## Appendix: Slope and etch rate set by a defect pit source

### A.1 Statement and premises

An ion-damaged spot on a Si(111) terrace in dilute NaOH is modelled as a point source of steps. It opens one new layer of height $h$ at regular intervals $T=1/w$, where $w$ is a frequency in layers per unit time, not an angular frequency. The edge of each opened layer spreads outward at speed $v$. Two results follow:

- The wall of the pit has the slope $\tan\theta = h w/v$, with $\theta$ measured from the terrace plane.
- When several sources compete, each point of the surface finally descends at $h w_{\max}$, where $w_{\max}$ belongs to the most active source. This final rate does not depend on the density of sources. The time needed to reach it does.

The premises are:

1. The surface is flat at $t=0$, and all source clocks start then. Depth is counted positive into the crystal.
2. All steps have the same height $h$ and the same speed $v$, whatever their spacing and direction. Layers are removed at sources and at moving steps, nowhere else.
3. Two steps of the same layer annihilate where they meet.
4. A source fires a time $T_i$ after its site last lost a layer. If a step from elsewhere removes the layer first, the pending event is cancelled and the clock restarts.

The smallest model that contains both results has two sites.

### A.2 The two-site model

Site 1 carries a source of period $T_1$, and site 2 carries a source of period $T_2>T_1$. Their distance is $d$, so a step needs the time $D=d/v>0$ to pass from one to the other. Let $t_i(k)$ be the time at which site $i$ loses its $k$-th layer, with $t_i(0)=0$.

A site loses layer $k$ either by its own event or by the arrival of a step, whichever comes first:

$$t_1(k)=\min\{t_1(k-1)+T_1,\; t_2(k)+D\},$$

$$t_2(k)=\min\{t_2(k-1)+T_2,\; t_1(k)+D\}.$$

Each line contains the other site's time for the same layer. Inserting the second line into the first produces the candidate $t_1(k)+2D$, which cannot be the minimum because $D>0$. The same holds with the sites exchanged. What remains is an explicit recursion:

$$t_1(k)=\min\{t_1(k-1)+T_1,\; t_2(k-1)+T_2+D\},$$

$$t_2(k)=\min\{t_1(k-1)+T_1+D,\; t_2(k-1)+T_2\}.$$

Its solution is

$$t_1(k)=kT_1,\qquad t_2(k)=\min\{kT_2,\; kT_1+D\}. \tag{A1}$$

The proof is by induction. At $k=0$ both expressions vanish. Suppose that (A1) holds for $k-1$. Then $t_2(k-1)\ge (k-1)T_1$, so the second candidate for $t_1(k)$ is at least $(k-1)T_1+T_2+D$. This exceeds $kT_1$, and the first candidate wins. For site 2 the recursion gives

$$t_2(k)=\min\{kT_1+D,\; kT_2,\; (k-1)T_1+T_2+D\}.$$

The third entry exceeds the first because $T_2>T_1$, and (A1) follows.

The stronger source thus runs as if it were alone. The weaker source keeps its own rhythm while $kT_2<kT_1+D$. Site 2 passes to the stronger source at the layer

$$k^*=\left\lceil \frac{D}{T_2-T_1}\right\rceil ,\qquad t^*=k^*T_1+D, \tag{A2}$$

where a tie counts as passed. For every $k\ge k^*$,

$$t_2(k+1)-t_2(k)=T_1 .$$

From then on site 2 loses one layer per period of the stronger source, and its etch rate is $h/T_1=hw_1$.

### A.3 Slope of the wall

Consider a point at distance $r$ from a single source of period $T$. Layer $k$ is removed there at $kT+r/v$. For $t\ge r/v$ the number of removed layers is therefore

$$n(r,t)=\left\lfloor \frac{t-r/v}{T}\right\rfloor .$$

At any instant, neighbouring steps are a distance $vT=v/w$ apart, and each has height $h$. The ratio of height to spacing is $hw/v$.

The same slope follows from an average over time. For any real $u$,

$$\int_u^{u+1}\lfloor s\rfloor\,ds=u .$$

To see this, write $u=m+f$ with integer $m$ and $0\le f<1$. The integrand equals $m$ over the length $1-f$ and $m+1$ over the length $f$, and the sum is $m+f$. The depth averaged over the interval from $t$ to $t+T$ is therefore

$$\bar z(r,t)=h w\left(t-\frac{r}{v}\right),\qquad \left|\frac{\partial \bar z}{\partial r}\right|=\frac{hw}{v}=\tan\theta . \tag{A3}$$

The averaged pit is a straight-walled cone in the plane, or a wedge on a line. Every point that the pit has reached descends at the same mean rate $hw$, so the wall keeps its slope while it sinks.

In the two-site model after takeover, site 2 repeats each event of site 1 with the delay $D$. Averaged over one period, site 1 is deeper by $hD/T_1$. Division by $d=vD$ gives $h/(vT_1)=hw_1/v$, in agreement with (A3).

### A.4 Contact of pits and takeover

Contact of the two pits does not by itself bring site 2 to the rate $hw_1$. Let the two steps of layer $k$ meet at distance $x_k$ from site 1, for $k<k^*$. Equal arrival times require

$$kT_1+\frac{x_k}{v}=kT_2+\frac{d-x_k}{v},$$

with the solution

$$x_k=\frac d2+\frac{k\,v\,(T_2-T_1)}{2}. \tag{A4}$$

The meeting takes place at the time

$$kT_1+\frac{x_k}{v}=\frac{D+k(T_1+T_2)}{2}.$$

From one layer to the next, the ridge between the pits moves by $v(T_2-T_1)/2$ towards the weaker source. The time between these meetings is $(T_1+T_2)/2$. The mean speed of the ridge is their ratio:

$$v_{\rm ridge}=v\,\frac{T_2-T_1}{T_2+T_1}=v\,\frac{w_1-w_2}{w_1+w_2}.$$

On the far side of the ridge the surface still descends at $hw_2$, and its wall has the slope $hw_2/v$. The weaker source is extinguished when the ridge reaches it. If $k$ is treated as continuous, the condition $x_k=d$ gives $k_c=D/(T_2-T_1)$ and the time

$$t_c=k_cT_2=\frac{d}{v}\,\frac{w_1}{w_1-w_2}. \tag{A5}$$

The discrete model brackets this value. Since $k^*-1<k_c\le k^*$, the last event of source 2 obeys $(k^*-1)T_2<t_c$. The first layer taken over obeys $t^*=k^*T_1+D\ge k_cT_1+D=t_c$.

For equal periods the ridge stays at $d/2$. Both pits then survive, and every point between them descends at the common rate $hw$ as soon as their first layers have met.

### A.5 Numbers for the model

The following parameters are assumed and describe the model, not measured etching of silicon: step height $h=$ 0.3 nm, step speed $v=$ 10 nm/s, and periods $T_1=$ 2 s and $T_2=$ 3 s. The distance between the sources is set to $d=$ 105 nm. The delay is then $D=$ 10.5 s.

The recursion of A.2, evaluated layer by layer, gives these removal times:

| Layer $k$ | $t_1(k)$ in s | $t_2(k)$ in s | Site 2 opened by |
|---|---|---|---|
| 1 | 2 | 3 | its own source |
| 2 | 4 | 6 | its own source |
| 10 | 20 | 30 | its own source |
| 11 | 22 | 32.5 | step from site 1 |
| 12 | 24 | 34.5 | step from site 1 |

Equation (A2) gives $k^*=$ 11 and $t^*=$ 32.5 s, as in the table. The continuous estimate (A5) is $t_c=$ 31.5 s. It lies between the last event of source 2 and the first layer taken over.

Two separate pits grow together, the ridge between them lies closer to the weaker source, and at the latest time a single straight wall runs from site 1 past site 2. The curves show the averaged profiles of (A3), with the deeper of the two pits taken at each point, for $h=$ 0.3 nm, $v=$ 10 nm/s, $T_1=$ 2 s, $T_2=$ 3 s and $d=$ 105 nm.

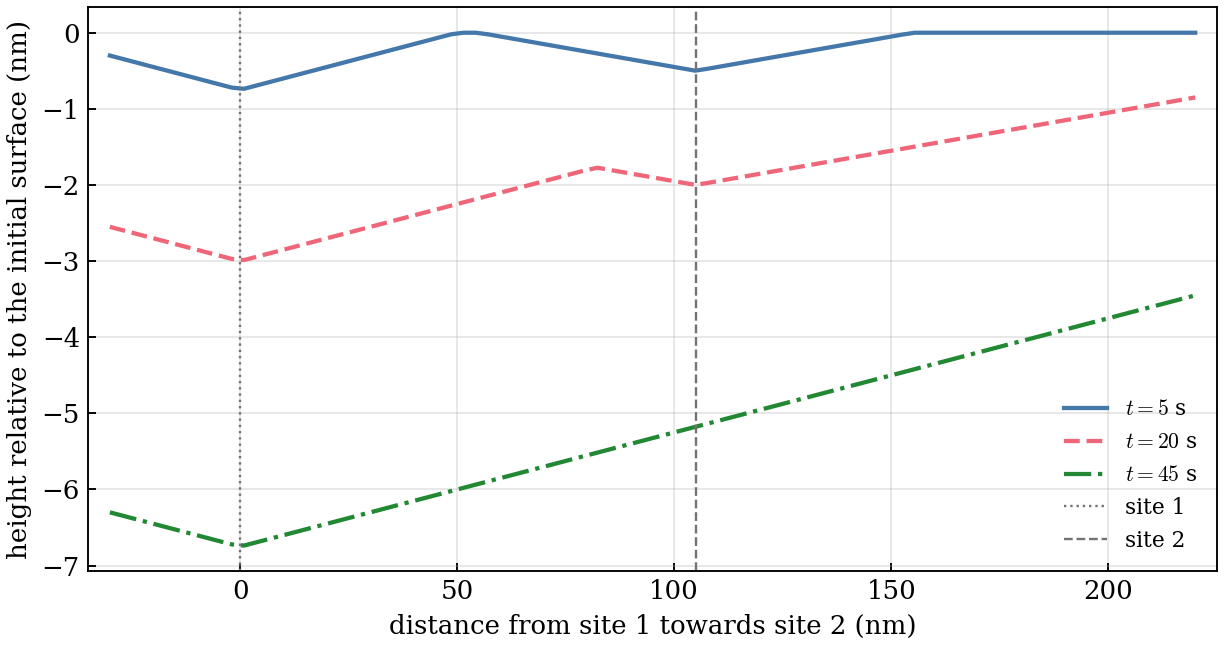

The first layers of the two pits meet at 7.75 s, at a distance of 57.5 nm from site 1. Between this contact and the takeover, site 2 continues to descend at $hw_2=$ 0.100 nm/s. Afterwards it descends at $hw_1=$ 0.150 nm/s.

After takeover the depth difference between the sites switches between 5 and 6 layers. Its average over one period is 5.25 layers. Multiplication by $h$ and division by $d$ gives the slope 0.0150, which corresponds to an angle of 0.859 degrees.

### A.6 Any number of sources

Let a finite number of sources with periods $T_i$ lie at arbitrary positions on a line or in a plane. Let $r_i(x)$ be the distance from source $i$ to the point $x$. The removal time of layer $k\ge1$ at $x$ is

$$t_x(k)=\min_i\left\{kT_i+\frac{r_i(x)}{v}\right\}. \tag{A6}$$

To prove this, trace a removal event backwards. Layer $k$ at $x$ was opened by a step from some source. That source fired one of its periods after its site had lost layer $k-1$. That earlier layer was in turn opened by a step from some source, possibly the same one. The chain ends at the flat surface at $t=0$. It consists of $k$ waiting periods, one for each layer, and of the travel times between successive sources and finally to $x$. Because each removal happens at the earliest possible time, $t_x(k)$ is the minimum over all such chains.

Take any chain, and let $m$ be the source with the shortest period in it. The waiting periods add up to at least $kT_m$. By the triangle inequality, the travel after the last visit to $m$ takes at least $r_m(x)/v$. The chain therefore takes at least $kT_m+r_m(x)/v$. The chain that stays at $m$ for all $k$ layers and then goes straight to $x$ attains this bound. Minimising over $m$ gives (A6).

Now let source 1 have the shortest period, and let $d_{1i}$ be its distance from source $i$. Source 1 opens layer $k$ at $x$ no later than a slower source $i$ if

$$k(T_i-T_1)\ge \frac{r_1(x)-r_i(x)}{v}.$$

The triangle inequality gives $r_1(x)-r_i(x)\le d_{1i}$. The condition is therefore met at every point $x$ once

$$k\ge \max_{i:\,T_i>T_1}\frac{d_{1i}}{v\,(T_i-T_1)}. \tag{A7}$$

From this layer on, all slower sources have dropped out of (A6). If several sources share the period $T_1$, the nearest of them sets the arrival time at $x$. In either case

$$t_x(k+1)-t_x(k)=T_1,$$

and the etch rate at $x$ is $h/T_1=hw_{\max}$. Neither the number of sources nor their spacing enters this rate. Both can enter the layer number in (A7).

### A.7 Comparison with the two-site model

For two sources, (A6) evaluated at the source sites reproduces (A1), and (A7) reproduces the condition that defines $k^*$ in (A2). The correspondence is:

| Quantity | Two-site model | General statement | Model value | General value |
|---|---|---|---|---|
| Wall slope | $hD/(T_1d)$ | $hw_{\max}/v$ | 0.0150 | 0.0150 |
| Final etch rate in nm/s | $h/[t_2(12)-t_2(11)]$ | $hw_{\max}$ | 0.150 | 0.150 |

The two-site model also describes a periodic array. Place sources of periods $T_1$ and $T_2$ alternately on an infinite line, with spacing $d$ between neighbours. By symmetry all sources of one kind lose a given layer at the same time. The nearest source of the other kind is at distance $d$, and more distant sources offer later candidates. The recursion of A.2 therefore holds unchanged, with a density of $1/d$ sources per unit length.

Halving the spacing to 52.5 nm doubles this density. The recursion then gives takeover at layer 6, at 17.25 s. The final rate is 0.150 nm/s, the same as at the original spacing. By (A5), the continuous takeover time is proportional to $d$. A higher density thus brings the final regime sooner and leaves its rate unchanged.

### A.8 The role of the clock premise

In the limiting case $D=0$, the selection of the fastest source rests on premise 4. Each removal at one site is then at once a removal at the other. With clocks that restart, the recursion gives $t_1(k)=t_2(k)=kT_1$, and the rate is $hw_1$.

Suppose instead that both clocks run on regardless of arriving steps, and that they never fire together. Every event of either source then removes one more layer from both sites, and the rate is $h(w_1+w_2)$. In this limit, the rate is thus $hw_{\max}$ if the clocks restart with each newly exposed layer, and larger if they run on.

The assumption of equal step speed in all directions can be relaxed. The proof of (A6) uses distances through the travel times alone. It remains valid when $r_i(x)/v$ is replaced by a direction-dependent travel time $\tau_i(x)$ that obeys the triangle inequality. The final rate remains $hw_{\max}$ if the travel times between sources are finite. Where $\tau_1$ is differentiable, the averaged depth $hw_1(t-\tau_1)$ has the local slope $hw_1|\nabla\tau_1|$, which reduces to $hw_1/v$ for equal speed in all directions.